\section*{Question}

How does one get the density response of a zero-temperature electron gas from the Vlasov equation? I would like to see where the logarithm comes from, and why the response has an imaginary part although the equation contains no collisions. How do the plasmon dispersion through order $q^4$ and the damping of a longitudinal acoustic phonon follow from it? What does that damping come to for a simple model of potassium?

\section*{Answer}

The response is one angular average over the Fermi surface. Its expansion for waves much faster than the Fermi velocity gives the plasmon, and its expansion for much slower waves gives the sound velocity and the damping.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The electrons have mass $m$, charge $-e$, two spin states, kinetic energy $E=p^2/2m$ and velocity $\mathbf v=\mathbf p/m$. In equilibrium they have density $n$ and are neutralised by a uniform positive background. The temperature is zero, so the occupation is the step $f_0=\Theta(E_F-E)$, with $n=k_F^3/3\pi^2$, $v_F=\hbar k_F/m$ and $E_F=mv_F^2/2$.
\item The occupation $f(\mathbf r,\mathbf p,t)$ is carried along classical trajectories in a potential energy $U(\mathbf r,t)$, without collisions. This dynamics omits the recoil of an electron that absorbs a momentum $\hbar\mathbf q$, and we restrict the wave number to $q\ll k_F$.
\item $U$ is the sum of an external term and the electrostatic (Hartree) energy due to the induced charge, in SI units. In density-functional language, the exchange-correlation kernel is set to zero.
\item We work to first order in $U$. The step $f_0$ is the limit of a smooth function of $E$, taken after linearisation.
\item Perturbations vary as $e^{i(\mathbf q\cdot\mathbf r-\omega t)}$ with $\operatorname{Im}\omega>0$, so that they vanish in the remote past. Real frequencies are reached as the limit from above, and decaying modes, with $\operatorname{Im}\omega<0$, by analytic continuation.
\end{enumerate}

The function $\chi$ is defined by $\delta n=\chi U$. It is the response to the \emph{total} potential energy. The background is held fixed until step 6.

\subsection*{1. Linearising the Vlasov equation}

By premise 2, $f$ is constant along a trajectory with $\dot{\mathbf r}=\mathbf v$ and $\dot{\mathbf p}=-\nabla U$. The chain rule turns this into the Vlasov equation,
\begin{equation}
\frac{\partial f}{\partial t}+\mathbf v\cdot\nabla f-\nabla U\cdot\nabla_{\mathbf p}f=0 .
\label{eq:vlasov}
\end{equation}
Put $f=f_0+\delta f$. The function $f_0$ depends on neither position nor time, and $\nabla_{\mathbf p}f_0=\mathbf v f_0'(E)$. The product of $\nabla U$ and $\nabla_{\mathbf p}\delta f$ is of second order and drops out by premise 4. For a plane wave there remains
\begin{equation}
-i(\omega-\mathbf q\cdot\mathbf v)\,\delta f-i\,\mathbf q\cdot\mathbf v\,f_0'(E)\,U=0 .
\end{equation}
Since $\operatorname{Im}\omega>0$, the factor $\omega-\mathbf q\cdot\mathbf v$ is nonzero and we may divide by it. With $f_0'=-\delta(E-E_F)$,
\begin{equation}
\delta f=\delta(E-E_F)\,\frac{\mathbf q\cdot\mathbf v}{\omega-\mathbf q\cdot\mathbf v}\,U .
\label{eq:df}
\end{equation}
The disturbance is thus confined to the Fermi surface.

\subsection*{2. The average over the Fermi surface}

The induced density is $\delta n=2\int d^3p\,\delta f/(2\pi\hbar)^3$, where the factor 2 counts spin. Let $\mu$ be the cosine of the angle between $\mathbf v$ and $\mathbf q$, so that $d^3p=2\pi p^2\,dp\,d\mu$. With $dE=v\,dp$, the radial integral gives the density of states per volume at the Fermi level, for both spins together:
\begin{equation}
N(0)=\frac{8\pi}{(2\pi\hbar)^3}\int_0^\infty p^2\,\delta(E-E_F)\,dp
=\frac{m^2v_F}{\pi^2\hbar^3}=\frac{3n}{mv_F^2}.
\label{eq:dos}
\end{equation}
On the Fermi surface $\mathbf q\cdot\mathbf v=qv_F\mu$. Wave number and frequency therefore enter through the ratio $s$ of the phase velocity to the Fermi velocity:
\begin{equation}
\chi(q,\omega)=\frac{N(0)}{2}\int_{-1}^{1}\frac{\mu\,d\mu}{s-\mu},
\qquad s=\frac{\omega}{qv_F}.
\label{eq:angular}
\end{equation}
Write $\mu/(s-\mu)=-1+s/(s-\mu)$. Along the path of integration $s-\mu$ stays in the upper half plane, where the principal logarithm is analytic, so the integral of $1/(s-\mu)$ is $\ln(s+1)-\ln(s-1)$. The arguments of $s+1$ and $s-1$ differ by less than $\pi$, which allows the two logarithms to be combined:
\begin{equation}
\boxed{\;\chi(q,\omega)=-N(0)\,g(s),\qquad g(s)=1-\frac s2\ln\frac{s+1}{s-1}\;}
\label{eq:chi}
\end{equation}

\subsection*{3. Real frequencies and absorption}

For real $s>1$ the logarithm is real, and $\operatorname{Im}\chi=0$. To reach $-1<s<1$, use $\ln(s-1)=\ln(1-s)+i\pi$, which holds throughout the upper half plane. Then
\begin{equation}
g(s)=1-\frac s2\ln\frac{1+s}{1-s}+\frac{i\pi s}{2}
=1+\frac{i\pi s}{2}-s^2+O(s^4).
\label{eq:inside}
\end{equation}
The closed form here is analytic in the whole disc $|s|<1$, so it also supplies the continuation to decaying modes. On the real axis it gives
\begin{equation}
\boxed{\;\operatorname{Im}\chi=-N(0)\,\frac{\pi s}{2},\qquad -1<s<1\;}
\label{eq:imchi}
\end{equation}
At $s=0$ we have $\chi=-N(0)$. This is the Thomas--Fermi response, in which the local Fermi energy shifts by $-U$.

To locate the origin of the imaginary part, apply the Sokhotski--Plemelj formula, $\operatorname{Im}(s-\mu+i0)^{-1}=-\pi\delta(s-\mu)$, to \eqref{eq:angular}. All of \eqref{eq:imchi} comes from the ring $\mu=s$ on the Fermi surface. These electrons have $\mathbf q\cdot\mathbf v=\omega$, so the phase of the wave is constant along their paths and the force on them does not oscillate. For $s>1$ no such ring exists.

The reduced response $g(s)=-\chi/N(0)$, which contains no material parameter, is plotted for real $s$. Its imaginary part rises as $\pi s/2$ and drops to zero at $s=1$, where the wave outruns the fastest electrons. Its real part starts at the Thomas--Fermi value 1, changes sign, diverges logarithmically at that same point, and approaches zero from below for large $s$.

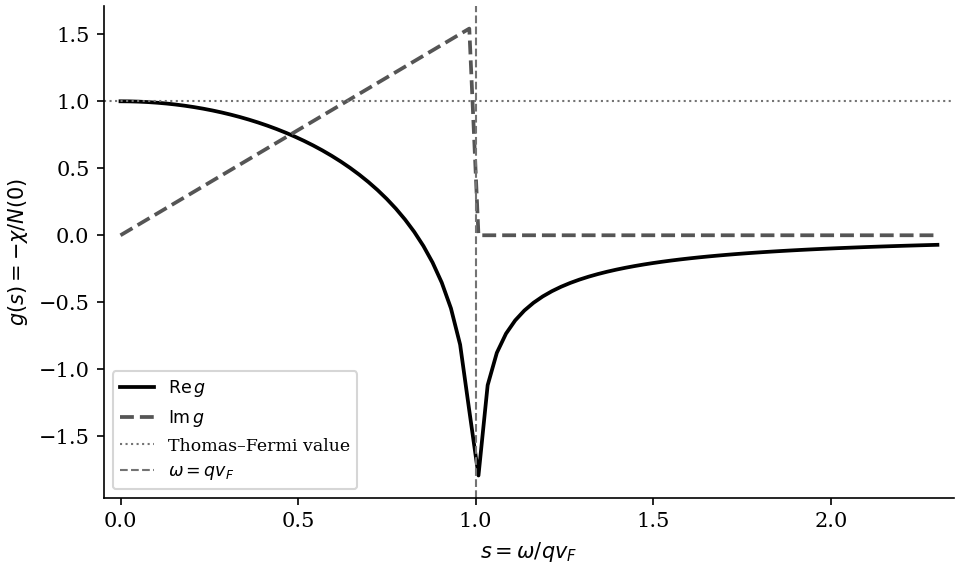

The imaginary part measures the power given to the electrons. Let $\mathbf j$ be their particle current density. Integrating \eqref{eq:vlasov} over momentum gives the continuity equation $\partial_t\delta n+\nabla\cdot\mathbf j=0$. Take the real parts of the fields and average over a wavelength and a period. After an integration by parts, the power per volume is
\begin{equation}
\mathcal P=-\langle\mathbf j\cdot\nabla U\rangle
=-\langle U\,\partial_t\delta n\rangle
=-\frac{\omega}{2}\operatorname{Im}\chi\,|U|^2 ,
\label{eq:power}
\end{equation}
where $|U|$ is the amplitude. By \eqref{eq:imchi}, $\mathcal P>0$ for $0<s<1$. The wave loses energy to the resonant electrons without any collision, which is Landau damping.

\subsection*{4. Self-consistency}

By premise 3 and Poisson's equation, $U=U_{\rm ext}+V_q\,\delta n$ with $V_q=e^2/\epsilon_0q^2$. Inserting $\delta n=\chi U$ gives $U=U_{\rm ext}/\epsilon$, with the dielectric function
\begin{equation}
\epsilon(q,\omega)=1-V_q\chi=1+\frac{k_s^2}{q^2}\,g(s).
\label{eq:eps}
\end{equation}
By \eqref{eq:dos}, the screening wave number $k_s$ is related to the plasma frequency $\omega_p$ through
\begin{equation}
k_s^2=\frac{e^2N(0)}{\epsilon_0}=\frac{3\omega_p^2}{v_F^2},
\qquad \omega_p^2=\frac{ne^2}{\epsilon_0m}.
\label{eq:ks}
\end{equation}
A free oscillation has $U\neq0$ with $U_{\rm ext}=0$, and so requires $\epsilon=0$.

\subsection*{5. The plasmon}

For $s>1$, expand $\mu/(s-\mu)=\sum_{l\ge1}(\mu/s)^l$ in \eqref{eq:angular}. The series converges uniformly in $\mu$ and may be integrated term by term. Odd powers vanish, and $\mu^{2j}$ averages to $1/(2j+1)$:
\begin{equation}
-g(s)=\sum_{j=1}^{\infty}\frac{1}{(2j+1)\,s^{2j}}
=\frac1{3s^2}+\frac1{5s^4}+\frac1{7s^6}+\dots
\label{eq:series}
\end{equation}
This sum falls monotonically from $+\infty$ to 0 as $s$ runs from 1 to $\infty$. The condition $\epsilon=0$, which reads $-g=q^2/k_s^2$, therefore has a single root with $s>1$ for each $q$. The root is real, so this mode, the plasmon, is undamped under our premises.

Define $y=\omega^2/\omega_p^2$ and $u=q^2v_F^2/\omega_p^2$. Then $s^2=y/u$ and $k_s^2/q^2=3/u$. Inserting \eqref{eq:series} into $\epsilon=0$ and multiplying by $y$ gives
\begin{equation}
y=1+\frac35\,\frac uy+\frac37\,\frac{u^2}{y^2}+O(u^3).
\end{equation}
At $u=0$ the root is $y=1$ and is simple, so by the implicit function theorem $y$ is a power series in $u$. Put $y=1+au+bu^2+\dots$, whence $1/y=1-au+\dots$ Matching powers of $u$,
\begin{equation}
a=\frac35,\qquad b=\frac37-\frac35\,a=\frac37-\frac9{25}=\frac{12}{175}.
\end{equation}
For $qv_F\ll\omega_p$, the recoil-free dynamics of premise 2 thus gives
\begin{equation}
\boxed{\;\omega^2=\omega_p^2+\frac35\,v_F^2q^2+\frac{12}{175}\,\frac{v_F^4q^4}{\omega_p^2}+O(q^6)\;}
\label{eq:plasmon}
\end{equation}

\subsection*{6. The acoustic phonon and its damping}

We add one premise. The background is a pressure-free fluid of ions with charge $+e$, mass $M\gg m$ and equilibrium density $n$, on which the electrostatic field is the sole force.

An ion has potential energy $-U$. For a displacement $\xi$ along $\mathbf q$, Newton's law and the continuity equation give
\begin{equation}
-M\omega^2\xi=iqU,\qquad
\delta n_i=-iqn\xi=-\frac{nq^2}{M\omega^2}\,U .
\label{eq:ions}
\end{equation}
Without an external field, Poisson's equation is now $U=V_q(\delta n-\delta n_i)$. Substituting both induced densities and dividing by $U$, we obtain
\begin{equation}
\epsilon(q,\omega)=\frac{\Omega^2}{\omega^2},
\qquad \Omega^2=\frac{ne^2}{\epsilon_0M}=\frac mM\,\omega_p^2 .
\end{equation}
Multiply by $s^2q^2/k_s^2$ and use \eqref{eq:eps} and \eqref{eq:ks}:
\begin{equation}
s^2\,[\kappa+g(s)]=\eta^2,\qquad
\kappa=\frac{q^2}{k_s^2},\qquad \eta=\sqrt{\frac{m}{3M}} .
\label{eq:mode}
\end{equation}
Because $\eta\ll1$, there is a root of order $\eta$ with positive real part. It lies inside the unit disc, where \eqref{eq:inside} applies. Taking the square root and expanding,
\begin{equation}
s=\frac{\eta}{\sqrt{\kappa+g(s)}}
=s_0\left[1-\frac{i\pi s}{4(1+\kappa)}+O(s^2)\right],
\qquad s_0=\frac{\eta}{\sqrt{1+\kappa}} .
\label{eq:iterate}
\end{equation}
Replacing $s$ by $s_0$ in the bracket changes the result at order $\eta^3$. Writing $\omega=qv_Fs=\omega_q-i\gamma$, we find to leading order in $\eta$ for each part
\begin{equation}
\omega_q=\frac{cq}{\sqrt{1+\kappa}},\qquad
\gamma=\frac{\pi}{4}\,\frac{\eta\,cq}{(1+\kappa)^2},\qquad
c=\eta v_F .
\label{eq:phonon}
\end{equation}
Here $c$ is the Bohm--Staver sound velocity. The amplitude decays as $e^{-\gamma t}$ and the energy as $e^{-2\gamma t}$.

Energy balance gives the same rate. The energy density of the weakly damped oscillation is twice the mean kinetic energy density of the ions. By \eqref{eq:ions} it is $W=\frac12nM\omega_q^2|\xi|^2=nq^2|U|^2/(2M\omega_q^2)$. Equations \eqref{eq:imchi} and \eqref{eq:power} give $\mathcal P=\frac{\pi}{4}N(0)\,s_0\,\omega_q|U|^2$. With \eqref{eq:dos} and $\omega_q=s_0qv_F$,
\begin{equation}
\frac{\mathcal P}{W}=\frac{\pi}{2}\,\frac{s_0^4}{\eta^2}\,qv_F=2\gamma .
\end{equation}
The energy lost by the phonon is the energy taken up by the resonant electrons.

For $\kappa\ll1$ the wave travels at the speed $c$. Its quality factor $Q$ and its energy attenuation per length $\Gamma$ are then
\begin{equation}
Q=\frac{\omega_q}{2\gamma}=\frac{2}{\pi\eta},\qquad
\Gamma=\frac{2\gamma}{c}=\frac{\pi}{2}\,\eta q=\frac{\pi}{6}\,\frac{mv_F}{Mc}\,q .
\label{eq:atten}
\end{equation}
The attenuation is proportional to the frequency, and $Q$ is fixed by the mass ratio, independently of the density.

\subsection*{7. Numerical illustration: a model of potassium}

Take the mass of a potassium atom, $M=39.1$ amu, and assume one conduction electron per ion, with the free-electron mass. We fix the remaining parameter, $n$, through the elastic modulus. The uniform neutral system has no electrostatic energy, so its energy density is the kinetic term $\frac35nE_F\propto n^{5/3}$. Its bulk modulus is
\begin{equation}
B=n^2\frac{d^2}{dn^2}\left(\frac35nE_F\right)=\frac23nE_F
=\frac{\hbar^2k_F^5}{9\pi^2m}=nMc^2 .
\label{eq:bulk}
\end{equation}
Since this energy depends on the volume alone, the static stress is isotropic, and the elastic constants of the model are $C_{11}=C_{12}=B$. We assume that $B$ equals the compiled room-temperature value $C_{12}=3.14$ GPa of bcc potassium (listed by Blaschke), and solve \eqref{eq:bulk} for $k_F$. All the numbers that follow belong to the model calibrated in this way.

\begin{center}
\begin{tabular}{ll}
\hline
Quantity & Model value \\
\hline
Fermi wave number $k_F$ & $7.44$ nm$^{-1}$ \\
Density $n$ & $13.9$ nm$^{-3}$ \\
Fermi energy $E_F$ & $2.11$ eV \\
Fermi velocity $v_F$ & $862$ km/s \\
Density of states $N(0)$ & $9.90$ eV$^{-1}$\,nm$^{-3}$ \\
Plasmon energy $\hbar\omega_p$ & $4.38$ eV \\
Screening wave number $k_s$ & $13.4$ nm$^{-1}$ \\
Sound velocity $c$ & $1.86$ km/s \\
\hline
\end{tabular}
\end{center}

Consider a longitudinal wave of wavelength $500$ nm. It has $q/k_F=0.00169$ and $\kappa=8.82 \times 10^{-7}$, while $\eta=0.00216$, so the conditions $q\ll k_F$, $\kappa\ll1$ and $\eta\ll1$ are met. By \eqref{eq:phonon} its frequency is $\omega_q/2\pi=3.73$ GHz. The electrons that damp it have $\mu=s_0$, and so move at an angle $\arcsin s_0=0.124$ degrees to the wavefronts.

The amplitude decays in a time $1/\gamma=25.1$ ns. By \eqref{eq:atten} the quality factor is $Q=294$, which means that the wave gives $2.11$ percent of its energy to the electrons in each period. Its energy attenuation is $\Gamma=427$ cm$^{-1}$.